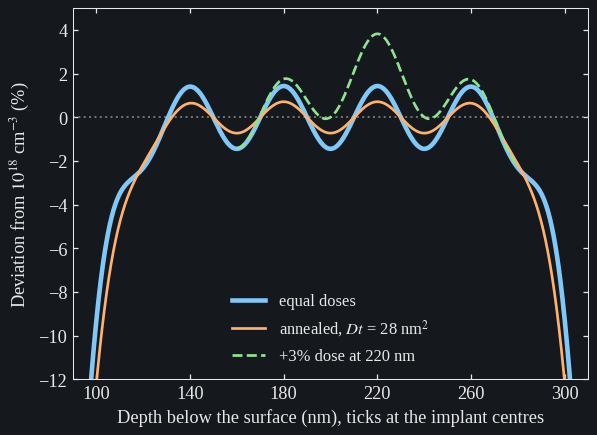

**Blue crests, 140 and 180 nm.** This is a model sum of six equal Gaussian implants, with straggle 20 nm and spacing 40 nm. The two crests match in height: the missing neighbour at 60 nm costs the first only 0.03 points. End effects are negligible from here inward.

**Green above blue, 220 nm.** One dose is 3% high, and the lift is about 2.4 points. Compare that with blue's full crest-to-valley swing: a single dosing error nearly equals it.

**Green valleys, 200 and 240 nm.** One straggle from the faulty centre, the lift is still $e^{-1/2}$ of its maximum, enough to cancel the valley's deficit. At 160 nm, three straggles out, green has rejoined blue.

**Orange crest, 220 nm.** With constant diffusivity $D$ and time $t$, a diffusion length $\sqrt{Dt}$ of 5.3 nm halves the periodic ripple. The same anneal would lower the peak of green's excess by only 6%, since that excess is one Gaussian widening from 20 to 21.4 nm. Annealing erases the spacing ripple, not the dose error.

**Left shoulder, 110 nm.** Orange lies more than a point below blue, a bigger loss than the anneal takes off any crest. Follow blue on to the 100 nm tick: at the outermost implant centre, the edge deficit dwarfs the ripple.